# Residual excess area of a sintering, coagulating aerosol

## One size class

I model phosphosilicate aerosol downstream of an oxyfuel burner as $N$ identical particles per gas volume, of density $\rho$ and volume-equivalent diameter $D$. My premises are:

- Temperature $T$ and solid volume fraction $\phi=N\pi D^3/6$ are constant.
- Particles collide as free-molecular spheres of diameter $D$ and stick at every collision, conserving surface area.
- Sintering relaxes the area per gas volume, $A$, toward the spherical area $A_s=N\pi D^2=6\phi/D$ with a constant time $\tau$:

$$\frac{dA}{dt}=-\frac{A-A_s}{\tau}.$$

## Coagulation

With particle mass $m=\rho\pi D^3/6$, the cross-section times the mean relative speed is

$$\beta=\pi D^2\sqrt{\frac{16k_BT}{\pi m}}=4\sqrt{\frac{6k_BTD}{\rho}}.$$

Integrating $dN/dt=-\beta N^2/2$ at fixed $\phi$ gives

$$D^{5/2}=\frac{10\phi}{\pi}\sqrt{\frac{6k_BT}{\rho}}\;t,$$

where I count $t$ from the extrapolated instant of zero diameter. Thus $A_s\propto t^{-2/5}$. I start with spheres, $A=A_s$, at the time $t_0$ when $D=D_0$.

## Closed form

I set $x=t/\tau$, $x_0=t_0/\tau$ and $\varepsilon=A/A_s-1$. The area equation becomes

$$\frac{d\varepsilon}{dx}=-\varepsilon+\frac{2}{5x}(1+\varepsilon),\qquad \varepsilon(x_0)=0.$$

The integrating factor $x^{-2/5}e^x$ gives

$$\varepsilon=\frac25\,x^{2/5}e^{-x}\int_{x_0}^{x}u^{-7/5}e^u\,du.$$

Integrating the exponential series term by term, I obtain

$$\boxed{\varepsilon=e^{-x}\left[\left(\frac{x}{x_0}\right)^{2/5}M(x_0)-M(x)\right]}$$

with Kummer's function $M(x)={}_1F_1(-\tfrac25;\tfrac35;x)$.

For late times I instead integrate twice by parts:

$$\varepsilon=\frac{2}{5x}+\frac{14}{25x^2}+\frac{168}{125}\,x^{2/5}e^{-x}\int_{x_0}^{x}u^{-17/5}e^u\,du-B,$$

$$B=\left(\frac{x}{x_0}\right)^{2/5}e^{-(x-x_0)}\left(\frac{2}{5x_0}+\frac{14}{25x_0^2}\right).$$

As $x\to\infty$ at fixed $x_0$, l'Hôpital's rule makes the integral term asymptotic to $168/(125x^3)$, while $B$ decays exponentially. Hence

$$\frac{A}{A_s}-1=\frac25\frac{\tau}{t}+\frac{14}{25}\left(\frac{\tau}{t}\right)^2+O\!\left(\frac{\tau^3}{t^3}\right).$$

The leading term holds when $\tau\ll t$ and the initial condition has been forgotten, $B\ll 1/x$. The second condition is needed because $\varepsilon(x_0)=0$ however large $x_0$ is.

## Numbers

At $T$ = 1300 K, I assume $\rho$ = 2200 kg/m³, $\phi$ = 10⁻⁷, $D_0$ = 5 nm and $\tau$ = 1 ms. For this model powder, $t_0$ = 0.794 ms and $x_0$ = 0.794.

| $t/\tau$ | $D$ (nm) | $\varepsilon$, closed form | Leading term | Two terms |
|---|---|---|---|---|
| 2 | 7.24 | 0.229 | 0.200 | 0.340 |
| 10 | 13.8 | 0.0479 | 0.0400 | 0.0456 |
| 30 | 21.4 | 0.0140 | 0.0133 | 0.0140 |
| 100 | 34.6 | 0.00406 | 0.00400 | 0.00406 |

The closed form exceeds the leading term by 20% at $x$ = 10 and by 1.4% at $x$ = 100.

The excess area $\varepsilon$ is plotted against $x=t/\tau$ for this powder, with $x_0$ = 0.794 held fixed, together with the one- and two-term late-time series. The closed form rises from zero at $x_0$, passes through a maximum and then decays, whereas both truncated series fall monotonically and miss the initial rise. Once the spherical start has been forgotten, the closed form approaches the two-term curve first, and all three merge into $2/(5x)$.

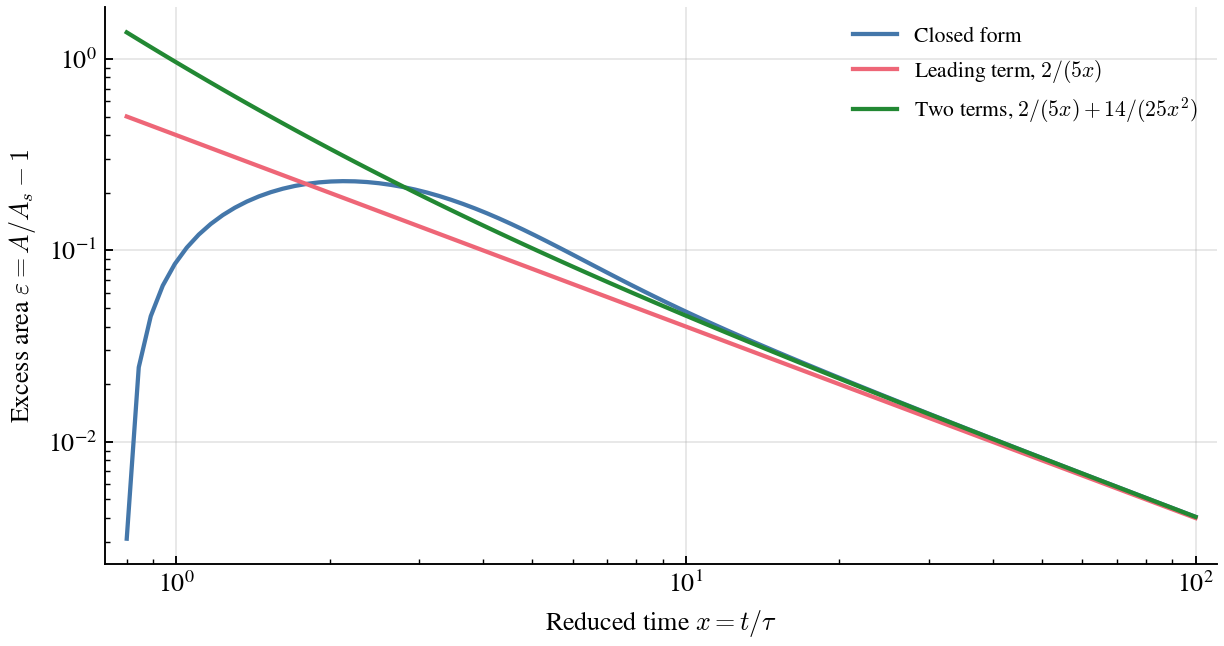

## Comparison with the general statement

I now allow a self-preserving size distribution with mean volume $\bar v=\phi/N$. The free-molecular kernel is homogeneous of degree $1/6$ in volume, so $dN/dt\propto-N^2\bar v^{1/6}$. This gives $\bar v\propto t^{6/5}$ and again $A_s\propto\phi\,\bar v^{-1/3}\propto t^{-2/5}$.

For size-independent $\tau$, the linear relaxation law sums over sizes to the same area equation. The distribution's shape therefore enters $\varepsilon$ through $t_0$, which drops out of the late-time series. One size class reproduces the general result $A/A_s-1\simeq\tfrac25\,\tau/t$: the excess is the sintering time multiplied by the fractional rate, $-d\ln A_s/dt=2/(5t)$, at which coagulation lowers the spherical area.